Dear Marta,

On your p-type silicon staircase, the scanning capacitance signal at fixed bias first rises with doping and then falls. A brighter step may therefore be the more heavily or the more lightly doped one. I give first a derivation that misses this reversal, then its repair.

## Model and conventions

I treat each step as a one-dimensional capacitor: a flat metal tip, an oxide, and silicon with a uniform density $N$ of fully ionised acceptors. All capacitances are per area, and the contact area is taken to be the same on every step.

The voltage $V$ is applied to the tip and the silicon is grounded. With $V_{\rm fb}$ the flat-band voltage, I write $U=V-V_{\rm fb}$, so that $U>0$ depletes p-type material. I use the depletion approximation: no holes down to a depth $W$, neutral silicon below it. Electrons in an inversion layer are left out, the oxide charge does not change with $V$, and the depletion edge follows every applied modulation. The signal is $S=|dC/dV|$, taken at small modulation amplitude.

The inputs are these:

- The steps have $N$ = 1 × 10¹⁵, 1 × 10¹⁶, 1 × 10¹⁷, 1 × 10¹⁸, 3 × 10¹⁸ and 1 × 10¹⁹ cm$^{-3}$.
- The oxide is 3 nm thick, with an assumed relative permittivity of 4. Its capacitance is $C_{\rm ox}=\varepsilon_{\rm ox}/d$.
- The static dielectric constant of silicon is 11.7 (300 K, compiled value, Ioffe Institute), and $\varepsilon$ below is this number times $\varepsilon_0$.
- The bias is an assumed $U$ = 0.5 V, measured on each step from that step's own flat band. A single tip voltage shared by all steps is treated near the end.

## The attempt, which is wrong

> **Wrong from here to the end of this block.**
>
> In depletion,
> $$\frac{1}{C^2}=\frac{1}{C_{\rm ox}^2}+\frac{2U}{e\varepsilon N},\qquad S=\frac{C^3}{e\varepsilon N}.$$
> The oxide is thin, so its capacitance dominates and $C\approx C_{\rm ox}$ on every step. Hence
> $$S_{\rm wrong}=\frac{C_{\rm ox}^3}{e\varepsilon N}.$$
> The signal falls as $1/N$ along the whole staircase. The step at 1 × 10¹⁵ cm$^{-3}$ is the brightest, and it exceeds the step at 1 × 10¹⁹ cm$^{-3}$ by a factor of 1 × 10⁴. A brighter step is a more lightly doped step.

## The symptom

The expression for $S_{\rm wrong}$ contains no bias. It therefore claims the same slope at every voltage between flat band and $U$, and integrating it over that interval gives a total fall in capacitance of

$$\Delta C_{\rm wrong}=\frac{U\,C_{\rm ox}^3}{e\varepsilon N}.$$

On the lowest step this is 4200 times $C_{\rm ox}$. The capacitance starts at $C_{\rm ox}$, so it would end far below zero. Two positive capacitances in series cannot do that.

## The faulty line

The first line of the attempt is right. The fault is "$C\approx C_{\rm ox}$ on every step". Written out, the first line says

$$\frac{C_{\rm ox}^2}{C^2}=1+\frac{N_0}{N},\qquad N_0=\frac{2U C_{\rm ox}^2}{e\varepsilon}.$$

Replacing $C$ by $C_{\rm ox}$ requires $N\gg N_0$. Here $N_0$ = 8.40 × 10¹⁸ cm$^{-3}$, and on the lowest step $N_0/N$ = 8400. A thin oxide makes matters worse: $C_{\rm ox}$ grows as $d$ shrinks, and $N_0$ grows as its square.

## The mended derivation

**Capacitance.** At depth $z<W$ the field in the silicon is $eN(W-z)/\varepsilon$. Its integral over the depleted layer is the band bending, $eNW^2/(2\varepsilon)$. The charge per area on the tip has magnitude $Q=eNW$ and drops $Q/C_{\rm ox}$ across the oxide. Thus

$$U=\frac{eNW}{C_{\rm ox}}+\frac{eNW^2}{2\varepsilon}.$$

Differentiating with respect to $Q$ gives

$$\frac1C=\frac{dU}{dQ}=\frac1{C_{\rm ox}}+\frac{W}{\varepsilon}.$$

Squaring this and using the equation for $U$ to eliminate $W$,

$$\frac1{C^2}=\frac1{C_{\rm ox}^2}+\frac{2}{e\varepsilon N}\left(\frac{eNW}{C_{\rm ox}}+\frac{eNW^2}{2\varepsilon}\right)=\frac1{C_{\rm ox}^2}+\frac{2U}{e\varepsilon N}.$$

**Slope and sign.** Differentiation at fixed $N$ gives $-2C^{-3}\,dC/dV=2/(e\varepsilon N)$, so

$$\frac{dC}{dV}=-\frac{C^3}{e\varepsilon N}\qquad\text{(p-type)}.$$

For uniform n-type silicon, depletion needs $U<0$. Then $|U|$ replaces $U$ in $1/C^2$, and $dC/dV$ is positive. The sign gives the carrier type in this convention; applying the voltage to the silicon instead of the tip reverses both signs.

**Dependence on doping.** Now keep the $N$ inside $C$. With $x=N/N_0$,

$$S=\frac{C_{\rm ox}}{2U}\,\frac{x^{1/2}}{(1+x)^{3/2}}.$$

The two limits are

$$S\to\frac{\sqrt{e\varepsilon N}}{(2U)^{3/2}}\quad(N\ll N_0),\qquad S\to\frac{C_{\rm ox}^3}{e\varepsilon N}\quad(N\gg N_0).$$

The attempt took the second limit for the whole curve. In the first limit the depleted layer controls the series capacitance, and the oxide drops out of the signal. There $C^3$ grows as $N^{3/2}$, which outweighs the factor $1/N$.

**The reversal.** The derivative of $x^{1/2}(1+x)^{-3/2}$ is

$$\frac{1-2x}{2x^{1/2}(1+x)^{5/2}},$$

which changes sign once, at $x=1/2$. The signal therefore peaks at

$$\boxed{N^*=\frac{U C_{\rm ox}^2}{e\varepsilon}},\qquad S_{\max}=\frac{C_{\rm ox}}{3\sqrt3\,U},$$

where $C=C_{\rm ox}/\sqrt3$. For your staircase in this model, $N^*$ = 4.20 × 10¹⁸ cm$^{-3}$, which lies between the two highest steps.

Where on your staircase does a brighter step stop meaning a more heavily doped one? The plot shows the mended signal $S/C_{\rm ox}$ against $N$, with the oxide held at 3 nm and a relative permittivity of 4, and the bias at $U$ = 0.5 V on every step. The curve rises up to $N^*$ and falls beyond it, and only the highest of the six steps lies on the falling side.

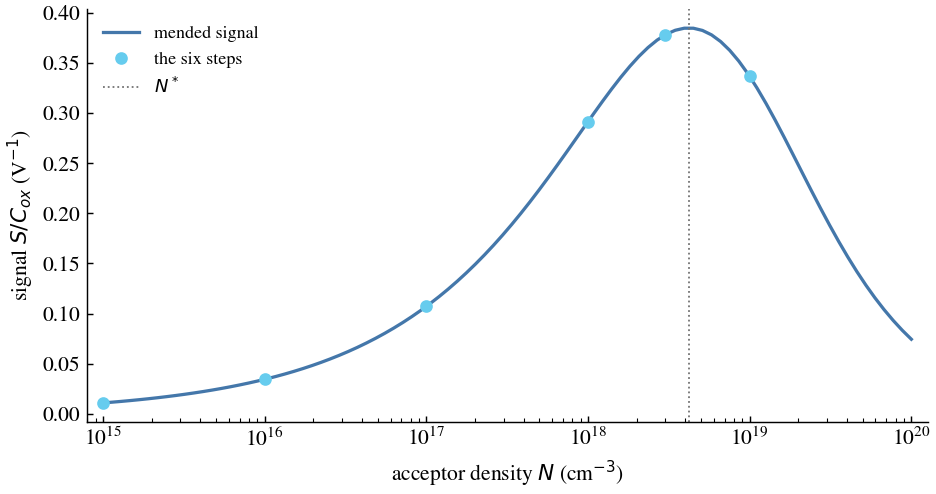

## The size of the error

The ratio of the wrong signal to the mended one is

$$\frac{S_{\rm wrong}}{S}=\left(\frac{C_{\rm ox}}{C}\right)^3=\left(1+\frac{N_0}{N}\right)^{3/2}.$$

The slopes in the table are divided by $C_{\rm ox}$ and given in V$^{-1}$.

| $N$ (cm$^{-3}$) | $C/C_{\rm ox}$ | $S/C_{\rm ox}$, mended | $S/C_{\rm ox}$, wrong | wrong/mended |
|---|---|---|---|---|
| 1 × 10¹⁵ | 0.0109 | 0.0109 | 8400 | 7.70 × 10⁵ |
| 1 × 10¹⁶ | 0.0345 | 0.0344 | 840 | 2.44 × 10⁴ |
| 1 × 10¹⁷ | 0.108 | 0.107 | 84.0 | 783 |
| 1 × 10¹⁸ | 0.326 | 0.291 | 8.40 | 28.8 |
| 3 × 10¹⁸ | 0.513 | 0.378 | 2.80 | 7.40 |
| 1 × 10¹⁹ | 0.737 | 0.337 | 0.840 | 2.50 |

The mended signal rises over the first five steps and falls on the sixth. The lowest step, which the attempt called the brightest, is the darkest. The highest step exceeds it by a factor of 30.8, where the attempt had the lowest step ahead by 1 × 10⁴.

The same error enters a density read from the signal. Solving the wrong law for $N$ gives $N_{\rm read}=C_{\rm ox}^3/(e\varepsilon S)=N\,S_{\rm wrong}/S$. The lowest step would be reported as 7.70 × 10²⁰ cm$^{-3}$.

## Which side of the peak are you on?

Every signal below $S_{\max}$ belongs to two densities. If $x$ and $x'$ give the same signal, then $x(1+x')^3=x'(1+x)^3$. Removing the factor $x'-x$ leaves

$$xx'(x+x'+3)=1,\qquad x'=\frac{-(x+3)+\sqrt{(x+3)^2+4/x}}{2}.$$

The step at 1 × 10¹⁹ cm$^{-3}$ thus has the same brightness as one at 1.61 × 10¹⁸ cm$^{-3}$.

A small change of bias separates the two. From the formula for $S$ at fixed $N$,

$$\frac{d\ln(US)}{d\ln U}=\frac{x-1/2}{1+x}.$$

Multiply the signal by $U$ and raise the bias slightly. If the product grows, $N$ lies above $N^*$; if it shrinks, $N$ lies below. For the pair just named, the logarithmic derivative is 0.315 at the higher density and −0.259 at the lower.

## One tip voltage for all steps

If the tip voltage $V$ is shared, $U$ varies along the staircase because the flat-band voltage depends on doping. Take non-degenerate holes at temperature $T$, and the same tip work function and oxide charge on all steps. Raising the acceptor density from $N_r$ to $N$ lowers the Fermi level towards the valence band by $k_BT\ln(N/N_r)$. This raises the silicon work function and lowers $V_{\rm fb}$, so

$$U(N)=U_r+\frac{k_BT}{e}\ln\frac{N}{N_r}.$$

Putting this into $1/C^2$ and differentiating $\ln S=3\ln C-\ln N+\text{const}$ gives

$$\frac{d\ln S}{d\ln N}=\frac{C^2}{e\varepsilon N}\left[U(N)-\frac{3k_BT}{e}-\frac{e\varepsilon N}{C_{\rm ox}^2}\right].$$

Let the shared voltage be set so that $U_r$ = 0.5 V on the step at 1 × 10¹⁷ cm$^{-3}$, with $T$ = 300 K. The bracket is positive on the lowest step and negative on the highest. It is also a concave function of $N$, so it crosses zero once between them, at 4.37 × 10¹⁸ cm$^{-3}$. The reversal survives, still between the two highest steps.

So read the sign of $dC/dV$ for the carrier type, and determine the side of the peak before turning brightness into a doping density.